**Problem.** Dilute NF₃ passes through the hot tail of a mild thermal plasma and is lost there by the unimolecular step $\mathrm{NF_3 \to NF_2 + F}$. The rate constant is $k(T)=A\,e^{-E_a/RT}$, with $A>0$, $E_a>0$ per mole and $R$ the gas constant. Every molecule spends the same time $\tau$ in a hot zone of uniform gas temperature $T$. The destruction efficiency $\eta$, with $0<\eta<1$, is the fraction of entering NF₃ molecules that decay in the zone.

1. Derive the temperature required for a target $\eta$ by two different methods.
2. State what each method assumes.
3. Find the temperature cost of one further decade of destruction.
4. Evaluate the results for a model gas.

**Result to be shown.** For $A\tau>\ln\frac{1}{1-\eta}$,

$$T_{\rm req}=\frac{E_a}{R\,\ln\!\left(\dfrac{A\tau}{\ln\frac{1}{1-\eta}}\right)} .$$

## First derivation: rate equation for a moving gas parcel

Follow one parcel of gas through the hot zone. Let $N(t)$ be the number of NF₃ molecules in it at time $t$ after entry. Since $N$ is a number and not a concentration, expansion of the parcel does not change it. Decay alone does:

$$\frac{dN}{dt}=-k(T)\,N .$$

The temperature is uniform, so $k$ is constant along the path. Separate the variables and integrate from entry to exit:

$$\int_{N(\tau)}^{N(0)}\frac{dN}{N}=k\int_0^{\tau}dt
\quad\Longrightarrow\quad
\ln\frac{N(0)}{N(\tau)}=k\tau .$$

By the definition of the efficiency, $N(\tau)/N(0)=1-\eta$. The target therefore fixes the product of rate constant and time:

$$k\tau=\Lambda,\qquad \Lambda\equiv\ln\frac{1}{1-\eta}>0 .$$

Insert the rate constant and divide by $A\tau$:

$$e^{-E_a/RT}=\frac{\Lambda}{A\tau} .$$

Take the logarithm and change the sign:

$$\frac{E_a}{RT}=\ln\frac{A\tau}{\Lambda} .$$

The left side is positive for every finite positive $T$, so a solution requires $A\tau>\Lambda$. Solving for $T$ then gives the stated result.

It remains to show that this temperature is a threshold. The derivative

$$\frac{dk}{dT}=\frac{E_a}{RT^2}\,k$$

is positive, so $k\tau$ and with it $\eta=1-e^{-k\tau}$ rise with $T$. The target is met for $T\ge T_{\rm req}$ and missed below it.

## Second derivation: counting activation attempts

This route uses no differential equation. It follows a single molecule and asks for its probability of survival.

Model the decay as a sequence of random attempts. The attempts form a Poisson process of mean rate $A$, and each one succeeds, independently of the others, with probability

$$p=e^{-E_a/RT},\qquad 0<p<1 .$$

The sequence of attempts is continued formally after a success, so that its statistics do not depend on the outcome. The molecule survives if every attempt within $\tau$ fails.

The mean number of attempts in the hot zone is $M=A\tau$. The probability of exactly $j$ attempts is

$$P_j=e^{-M}\frac{M^j}{j!},\qquad j=0,1,2,\dots$$

Given $j$ attempts, all of them fail with probability $(1-p)^j$. Summing over the possible numbers of attempts gives the survival probability:

$$S=\sum_{j=0}^{\infty}e^{-M}\frac{M^j}{j!}(1-p)^j
=e^{-M}\,e^{M(1-p)}=e^{-Mp} .$$

The step from the sum to the exponential is the power series of $e^{x}$ at $x=M(1-p)$. It does not require $p$ to be small.

The expected surviving fraction of the entering molecules equals $S$. Setting $S=1-\eta$ gives the success probability that each attempt must have:

$$p_{\rm req}=\frac{1}{M}\ln\frac{1}{1-\eta}=\frac{\Lambda}{A\tau} .$$

A temperature can supply this probability if $p_{\rm req}<1$, which is again $A\tau>\Lambda$. Because $p$ rises with $T$, the required temperature is the one at which $e^{-E_a/RT}$ reaches $p_{\rm req}$:

$$T_{\rm req}=\frac{E_a}{R\ln(1/p_{\rm req})}
=\frac{E_a}{R\ln\left(A\tau/\Lambda\right)} .$$

This agrees with the first derivation.

## What each route assumes

**Both routes** assume the following:

- The temperature is uniform over the whole time $\tau$, and $\tau$ is a fixed datum that does not change when $T$ is varied.
- All molecules have the same residence time.
- $A$ and $E_a$ do not depend on temperature.
- NF₃ is lost through the stated thermal step alone and is not formed again by recombination.

**The first route** assumes the first-order rate law itself. It treats $N$ as a continuous variable and identifies $\eta$ with the fractional loss from the parcel.

**The second route** does not assume the rate law. It assumes Poisson attempts at rate $A$, independent outcomes and the success probability $e^{-E_a/RT}$, and it identifies $\eta$ with an expected fraction.

The assumption of equal residence times has a definite direction. At fixed $T$ the survival $e^{-kt}$ is a convex function of the time $t$. By Jensen's inequality, a spread of residence times with mean $\tau$ leaves an average survival of at least $e^{-k\tau}$. If $\tau$ is such a mean, the formula gives a lower bound on the required temperature.

## Cost of one more decade

Write the target as $1-\eta=10^{-n}$ with $n\ge1$. Then $\Lambda=n\ln 10$, and

$$T_n=\frac{E_a}{R\,a_n},\qquad a_n=\ln\frac{A\tau}{n\ln 10} .$$

One more decade changes $n$ to $n+1$. It multiplies the required $k\tau$ by $(n+1)/n$. The logarithms differ by

$$a_n-a_{n+1}=\ln\left(1+\frac1n\right).$$

Since $T_{n+1}/T_n=a_n/a_{n+1}$, the fractional rise is

$$\frac{T_{n+1}-T_n}{T_n}=\frac{a_n-a_{n+1}}{a_{n+1}}
=\frac{\ln\left(1+\frac1n\right)}{\ln\dfrac{A\tau}{(n+1)\ln 10}},
\qquad A\tau>(n+1)\ln 10 .$$

The extra decade is therefore cheap on one condition: the logarithm in the denominator must be large compared with $\ln(1+1/n)$. If $(n+1)\ln 10$ approaches $A\tau$ from below, the denominator tends to zero and the rise grows without bound.

## Numerical evaluation

The zone has $\tau=$ 20 ms and the target is $\eta=$ 0.999, which is $n=3$. The model gas has the assumed parameters $A=$ 10¹⁴ s⁻¹ and $E_a=$ 240 kJ/mol. The temperatures below belong to this model and are not measured properties of NF₃.

- Required exponent: $\Lambda=$ 6.908.
- Required rate constant: $k=\Lambda/\tau=$ 345 s⁻¹.
- Mean number of attempts: $A\tau=$ 2.00 × 10¹².
- Required success probability per attempt: $p_{\rm req}=$ 3.45 × 10⁻¹².

The condition $A\tau>\Lambda$ is met, and the required temperature is

$T_{\rm req}=$ **1093.7 K**.

The same formulas give the cost of successive decades:

| $n$ in $1-\eta=10^{-n}$ | $T_n$ (K) | $T_{n+1}-T_n$ (K) |
|---|---|---|
| 1 | 1050.0 | 27.2 |
| 2 | 1077.2 | 16.5 |
| 3 | 1093.7 | 12.1 |
| 4 | 1105.8 | 9.5 |

From the target $n=3$, one further decade raises the required temperature by 12.1 K, which is less than 1/50 of $T_{\rm req}$. For this model gas the further decade is thus cheap in temperature.

The curve falls ever more steeply on its logarithmic scale as the gas gets hotter, so each further decade of destruction takes a smaller step in temperature. It shows the surviving fraction $1-\eta=e^{-k\tau}$ against $T$ for the model gas, with $\tau=$ 20 ms, $A=$ 10¹⁴ s⁻¹ and $E_a=$ 240 kJ/mol held fixed. It meets the target $\eta=$ 0.999 at $T_{\rm req}=$ 1093.7 K.

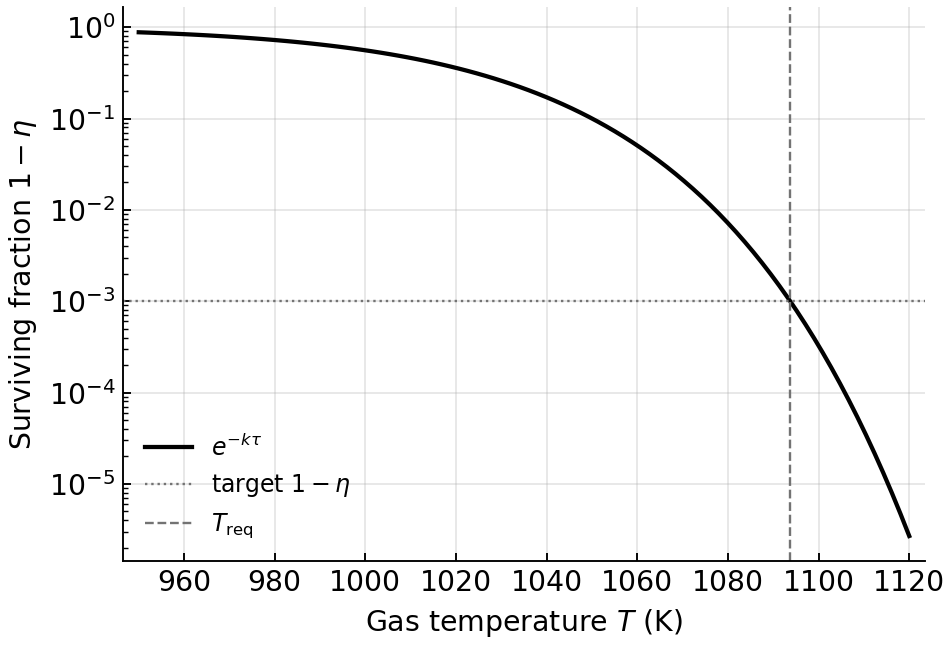

